\section{Current crowding at a sharp bend of a superconducting nanowire}

Sheet current in a thin superconducting film diverges at an inner corner. This page derives the exponent of the divergence and its amplitude for a bent wire of constant width. A cut-off at the coherence length $\xi$ then gives the reduction of the switching current.

\subsection{Premises and conventions}

\begin{enumerate}
\item The film is flat and homogeneous, with thickness $d\ll\lambda$, where $\lambda$ is the London penetration depth. The current density $\mathbf J$ is uniform through the thickness, and $\mathbf K=\mathbf J d$ is the sheet current.
\item The current is steady, no field is applied, and the film holds no vortex before it switches.
\item The response is that of London, with the same $\lambda$ at every point of the film.
\item The wire has width $w$ and two long straight arms. It is treated in the limit $w/\Lambda\to0$, where $\Lambda=2\lambda^2/d$ is the Pearl length.
\item The bend angle $\theta$ is the angle through which the direction of the current turns, with $0<\theta<\pi$. Both corners are sharp. Measured through the film, the inner corner has the angle
\begin{equation}
b=\pi+\theta ,
\label{eq:b}
\end{equation}
and the outer corner has the angle $\pi-\theta$.
\item The total current is $I$. Far from the bend the sheet current is uniform and equals $K_0=I/w$.
\end{enumerate}

\subsection{From the London relation to Laplace's equation}

With the phase $\gamma$ of the order parameter, the vector potential $\mathbf A$ and the flux quantum $\Phi_0$, the London relation for the film reads
\begin{equation}
\mathbf K=\frac{2}{\mu_0\Lambda}\left(\frac{\Phi_0}{2\pi}\nabla\gamma-\mathbf A\right).
\end{equation}
Without vortices the curl of $\nabla\gamma$ vanishes, so that
\begin{equation}
\partial_xK_y-\partial_yK_x=-\frac{2}{\mu_0\Lambda}B_z .
\label{eq:curl}
\end{equation}
Here $B_z$ is the field of the current itself. Measure lengths in units of $w$, sheet currents in units of $K_0$ and fields in units of $\mu_0K_0$. The Biot--Savart law then contains no parameter, and the right side of \eqref{eq:curl} becomes $-2(w/\Lambda)$ times the scaled field. It vanishes at every interior point in the limit of premise 4.

Charge conservation gives $\nabla\cdot\mathbf K=0$. This is satisfied by a stream function $\psi$ with
\begin{equation}
K_x=\partial_y\psi,\qquad K_y=-\partial_x\psi .
\label{eq:stream}
\end{equation}
Inserting \eqref{eq:stream} into the curl-free condition yields
\begin{equation}
\nabla^2\psi=0 .
\end{equation}
No current crosses an edge, so the derivative of $\psi$ along the edge is zero. Hence $\psi$ is constant on each edge. We set $\psi=0$ on the inner edge. The difference of $\psi$ between the edges is the total current, so $\psi=I$ on the outer edge.

\subsection{The exponent at one corner}

Place polar coordinates $(r,\phi)$ at the inner corner, with the film at $0<\phi<b$. Since $\psi$ vanishes at $\phi=0$ and $\phi=b$, it has the sine series
\begin{equation}
\psi=\sum_{n=1}^{\infty}f_n(r)\sin\frac{n\pi\phi}{b}.
\end{equation}
Laplace's equation requires, for each $n$,
\begin{equation}
f_n''+\frac{f_n'}{r}-\left(\frac{n\pi}{b}\right)^2\frac{f_n}{r^2}=0,
\qquad
f_n=c_nr^{n\pi/b}+d_nr^{-n\pi/b}.
\end{equation}

The kinetic energy of the supercurrent per unit area is $\mu_0\Lambda K^2/4$. Its integral over the neighbourhood of the corner has to be finite. Orthogonality of the sines and cosines on $0<\phi<b$ gives
\begin{equation}
\int_0^b K^2\,d\phi=\frac b2\sum_{n=1}^{\infty}\left[f_n'^2+\left(\frac{n\pi}{b}\right)^2\frac{f_n^2}{r^2}\right].
\end{equation}
All terms are non-negative, so each must have a finite integral with weight $r\,dr$. A coefficient $d_n\neq0$ would give an integrand proportional to $r^{-2n\pi/b-1}$, whose integral diverges at $r=0$. Therefore $d_n=0$ for every $n$.

The term $n=1$ has the components
\begin{equation}
K_r=\frac1r\frac{\partial\psi}{\partial\phi}=\frac{\pi c_1}{b}r^{\pi/b-1}\cos\frac{\pi\phi}{b},
\qquad
K_\phi=-\frac{\partial\psi}{\partial r}=-\frac{\pi c_1}{b}r^{\pi/b-1}\sin\frac{\pi\phi}{b}.
\end{equation}
Its magnitude does not depend on $\phi$:
\begin{equation}
|\mathbf K|=\frac{\pi|c_1|}{b}\,r^{\pi/b-1}.
\label{eq:local}
\end{equation}
For $b>\pi$ the exponent is negative and the sheet current diverges. The terms $n\ge2$ vary as $r^{n\pi/b-1}$ and stay bounded, because $b<2\pi$. The coefficient $c_1$ depends on the whole wire, and the next two sections determine it.

\subsection{A conformal map for the whole bend}

Let $z=x+iy$ be the position in the film, with the inner corner at $z=0$. Let $u$ be a complex variable in the strip $0<\operatorname{Im}u<\pi$, and write $m=\theta/\pi$, so that $0<m<1$. Define the map $z(u)$ by
\begin{equation}
\frac{dz}{du}=\frac w\pi\,\tanh^m\frac u2,\qquad z(0)=0 .
\label{eq:map}
\end{equation}
The branch of the power follows from the identity, for real $X$ and $Y$,
\begin{equation}
\operatorname{Im}\tanh\frac{X+iY}{2}=\frac{\sin Y}{\cosh X+\cos Y}.
\label{eq:im}
\end{equation}
It is positive in the strip, so the argument of $\tanh(u/2)$ is taken between $0$ and $\pi$. The argument of $dz/du$ then lies between $0$ and $\theta$.

\paragraph{The edges are straight.} On $\operatorname{Im}u=0$ the hyperbolic tangent is real. It is negative for $u<0$ and positive for $u>0$. As $u$ increases, $z$ therefore moves in the direction $\theta$ towards the corner and in the direction $0$ away from it. The path turns clockwise by $\theta$, with the film on its left, which makes the angle through the film $\pi+\theta=b$. On the other side of the strip, $u=X+i\pi$ and $\tanh(u/2)=\coth(X/2)$. The same two directions occur, with a corner at $X=0$. Here the film lies on the right, and the angle is $\pi-\theta$.

\paragraph{The width is $w$ in both arms.} Integrating \eqref{eq:map} from $u=0$ to $u=i\pi$ along $u=iY$ gives the position of the outer corner:
\begin{equation}
z(i\pi)=\frac{w}{\pi}\,i^{\,1+m}\int_0^\pi\tan^m\frac Y2\,dY
=\frac{w}{\cos(\theta/2)}\,e^{i(\pi+\theta)/2}.
\label{eq:diag}
\end{equation}
The integral equals $\pi/\cos(m\pi/2)$. The displacement makes the angle $(\pi+\theta)/2$ with the arm of direction $0$ and the angle $(\pi-\theta)/2$ with the direction $\theta$. Both angles have the sine $\cos(\theta/2)$, so the perpendicular distance between the edges is $w$ in each arm.

\paragraph{The map is one-to-one.} The real part of $e^{-i\theta/2}dz/du$ is positive in the strip, because its argument lies between $-\theta/2$ and $\theta/2$. Let $u_1\ne u_2$ be two points of the strip. Integration along the straight segment between them shows that $e^{-i\theta/2}[z(u_2)-z(u_1)]/(u_2-u_1)$ has a positive real part. Thus $z(u_1)\ne z(u_2)$. At the ends of the strip $|z|\to\infty$, so the finite boundary of the image consists of the two edges found above. The image is the bent wire.

\subsection{The sheet current in the bend}

The function
\begin{equation}
\psi=\frac I\pi\operatorname{Im}u
\end{equation}
is harmonic in $z$, because $u$ is an analytic function of $z$. It equals $0$ on the inner edge and $I$ on the outer edge. It is also bounded, and the maximum principle for bounded harmonic functions in a channel makes it the unique bounded solution. With $\psi$ as imaginary part of the analytic function $Iu/\pi$, the definitions \eqref{eq:stream} give
\begin{equation}
K_x-iK_y=\frac I\pi\frac{du}{dz}=K_0\tanh^{-m}\frac u2 .
\label{eq:K}
\end{equation}
Far along the arms $|\tanh(u/2)|\to1$, and $|\mathbf K|\to K_0$ as required.

To find the behaviour near the inner corner, put $q=u/2$ and use $\tanh q=q-q^3/3+O(q^5)$. Then
\begin{equation}
\tanh^mq=q^m\left[1-\frac m3q^2+O(q^4)\right].
\end{equation}
Integration of \eqref{eq:map}, with $\pi(1+m)=b$, yields
\begin{equation}
z=\frac{2w}{b}\,q^{1+m}\left[1-\frac{m(m+1)}{3(m+3)}q^2+O(q^4)\right].
\label{eq:zq}
\end{equation}
Define $s=(bz/2w)^{\pi/b}$. Since $1/(1+m)=\pi/b$, inversion of \eqref{eq:zq} gives
\begin{equation}
q=s\left[1+\frac{m}{3(m+3)}s^2+O(s^4)\right].
\end{equation}
Insert this into \eqref{eq:K}. The factor $q^{-m}$ contributes $-m^2s^2/[3(m+3)]$ to the bracket, and the expansion of $\tanh^{-m}q$ contributes $+ms^2/3$. Their sum is $ms^2/(m+3)$:
\begin{equation}
K_x-iK_y=K_0\,s^{-m}\left[1+\frac{m}{m+3}s^2+O(s^4)\right].
\label{eq:Ks}
\end{equation}
The exponent of $z$ in the leading term is $-m\pi/b=-\theta/b=\pi/b-1$. Hence
\begin{equation}
\boxed{\;|\mathbf K|\simeq\frac Iw\left(\frac{2w}{b\,r}\right)^{1-\pi/b}\;}
\qquad (r/w\to0).
\label{eq:amp}
\end{equation}
This has the exponent of \eqref{eq:local} and fixes its amplitude. In particular $c_1\ne0$, so the divergence is present at every bend with $0<\theta<\pi$.

\subsection{Cut-off and switching current}

The divergence is removed by a model criterion with two parts:
\begin{itemize}
\item The London sheet current is used at distances $r\ge\xi$ from the inner corner, with $\xi<w$.
\item The wire switches when the largest $|\mathbf K|$ in this region reaches a value $K_s$, which is a property of the film.
\end{itemize}
In a straight wire $|\mathbf K|=I/w$ everywhere, and the switching current is $I_{\rm straight}=K_sw$.

For the bend we have to locate the largest sheet current. The function $K_x-iK_y$ is analytic in the film, so its modulus has no maximum in the interior of the region $r>\xi$. The parts of the boundary give the following:
\begin{itemize}
\item On the outer edge, \eqref{eq:K} gives $|\mathbf K|=K_0|\tanh(X/2)|^m<K_0$.
\item On the inner edge, $|\mathbf K|=K_0|\coth(X/2)|^m>K_0$. This decreases with $|X|$, and $r$ increases with $|X|$, so the largest value in the region is at $r=\xi$.
\item At the far ends, $|\mathbf K|\to K_0$.
\end{itemize}
The maximum therefore lies on the arc $r=\xi$. There \eqref{eq:amp} gives the same leading value at every $\phi$. Setting it equal to $K_s$ and solving for the current $I_{\rm bend}$ gives the reduction factor
\begin{equation}
\boxed{\;\mathcal R=\frac{I_{\rm bend}}{I_{\rm straight}}\simeq\left(\frac{b\,\xi}{2w}\right)^{1-\pi/b}\;}
\qquad (\xi/w\to0).
\label{eq:R}
\end{equation}

The next term follows from \eqref{eq:Ks}. On the arc, the bracket has the modulus $1+\frac{m}{m+3}(b\xi/2w)^{2\pi/b}\cos(2\pi\phi/b)$ to this order. It is largest at $\phi=0$ and $\phi=b$, where the arc meets the inner edge. With $m=\theta/\pi$,
\begin{equation}
\mathcal R\simeq\left(\frac{b\,\xi}{2w}\right)^{1-\pi/b}\left[1-\frac{\theta}{3\pi+\theta}\left(\frac{b\,\xi}{2w}\right)^{2\pi/b}\right].
\label{eq:R2}
\end{equation}

\subsection{Consequences}

The exponents for some bend angles follow from \eqref{eq:b}, \eqref{eq:amp} and \eqref{eq:R}:

\begin{center}
\begin{tabular}{cccc}
$\theta$ & $b$ & $|\mathbf K|$ near the corner & $\mathcal R$\\ \hline
$\pi/6$ & $7\pi/6$ & $r^{-1/7}$ & $(\xi/w)^{1/7}$\\
$\pi/3$ & $4\pi/3$ & $r^{-1/4}$ & $(\xi/w)^{1/4}$\\
$\pi/2$ & $3\pi/2$ & $r^{-1/3}$ & $(\xi/w)^{1/3}$\\
$2\pi/3$ & $5\pi/3$ & $r^{-2/5}$ & $(\xi/w)^{2/5}$
\end{tabular}
\end{center}

The last column omits the prefactor $(b/2)^{1-\pi/b}$. For a right-angle bend the full leading result is $\mathcal R\simeq(3\pi\xi/4w)^{1/3}$.

The reduction factor falls most steeply at small bend angles and keeps falling as the bend becomes sharper; at each angle it is lower for smaller $\xi/w$. The curves show the leading result \eqref{eq:R}, including its prefactor, against $\theta$ for four fixed values of $\xi/w$.

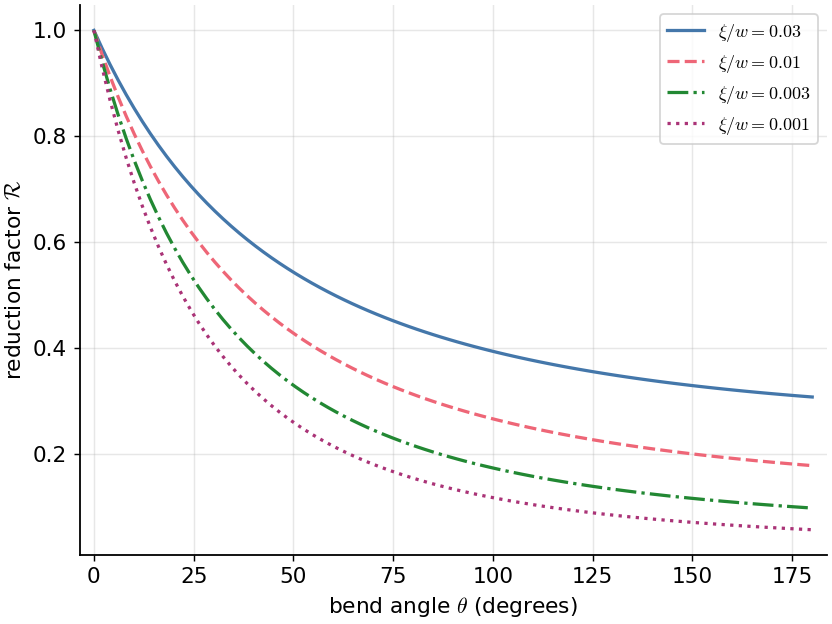

If the cut-off is placed at $a\xi$ instead of $\xi$, with a fixed number $a$, then $\mathcal R$ is multiplied by $a^{1-\pi/b}$. The choice changes the prefactor and leaves the exponent of $\xi/w$ unchanged.

At fixed $K_s$ and $\xi$, the switching current of the bend is $K_sw\mathcal R\propto w^{\pi/b}$. A straight wire has $I_{\rm straight}\propto w$. Widening the whole wire therefore raises $I_{\rm bend}$ but lowers $\mathcal R$.

In a single-photon detector with such a bend, the bias current has to stay below $I_{\rm bend}$. Within this model the straight sections then carry a sheet current below $\mathcal RK_s$.

\subsection{Numerical illustration: a bent niobium wire}

Consider a niobium wire of width 300 nm on silicon, with a bend of $\theta=$ 60$^\circ$. The wire is represented by a model film with these assumed parameters: coherence length $\xi=$ 10 nm, penetration depth $\lambda=$ 200 nm, thickness $d=$ 5 nm and critical sheet current $K_s=$ 200 A/m. The results are those of the model film.

The Pearl length is $\Lambda=2\lambda^2/d=$ 16000 nm, so $w/\Lambda=$ 0.0187. The calculation uses the limit in which this ratio tends to zero.

For this bend $b=4\pi/3$ and $1-\pi/b=1/4$. The argument of the power law is
\begin{equation}
\frac{b\,\xi}{2w}=\frac{2\pi\xi}{3w},
\end{equation}
with the value 0.0698. Equation \eqref{eq:R} gives $\mathcal R=$ 0.514, and \eqref{eq:R2} gives 0.513. Solving \eqref{eq:map} numerically for the point of the inner edge at $r=\xi$, and taking $K_0/|\mathbf K|$ there from \eqref{eq:K}, gives 0.513.

The straight model wire switches at $K_sw=$ 6.00 × 10⁻⁵ A. With the leading result \eqref{eq:R}, the bent wire switches at 3.08 × 10⁻⁵ A.